# Why a trapped hole loses its zero-phonon line

Suppose light emission left the atoms' equilibrium positions and vibration frequency unchanged. A lattice in its ground level would stay there: its wavefunction overlaps fully with itself, while its product with any higher level has positive and negative parts that cancel. All the light would form one line, the zero-phonon line. A hole trapped in gallium oxide, modelled here with one harmonic vibration and rough parameters, keeps the frequency but shifts the equilibrium by $\Delta Q$.

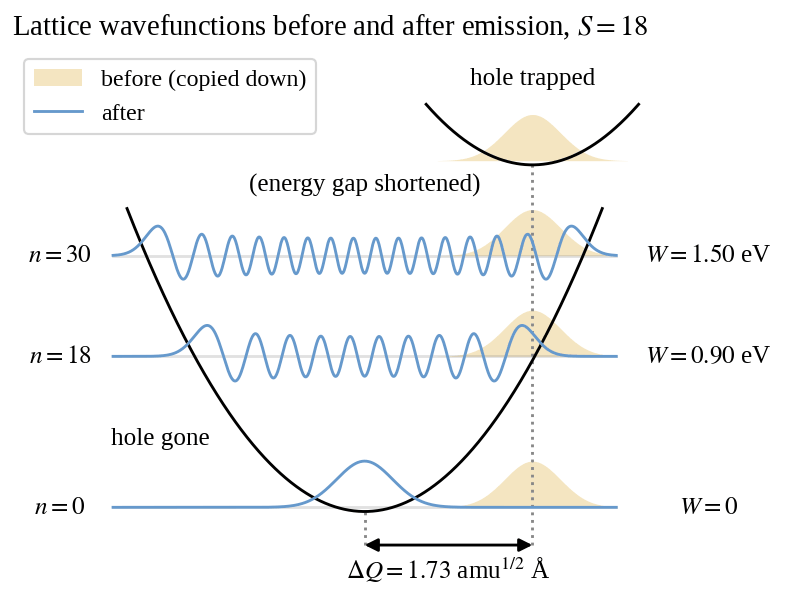

Each line's strength is still the squared overlap of "before" and "after". In the bottom row the two humps hardly meet. Their squared overlap is $e^{-S}$, where $S$ is the relaxation energy counted in phonons, so the zero-phonon line keeps only $e^{-18}\approx1.5\times10^{-8}$ of the weight.

To find where the weight went, follow the dotted line down to the wide parabola. The level at that crossing has its broad outermost lobe under the yellow hump, so little cancels, and its line is among the strongest. The $W$ beside it is the part of the electronic energy that stays in the lattice as vibration; the photon carries the rest.

At $n=30$ the cancellation returns: lobes of both signs lie under the hump, and the line is about 36 times weaker.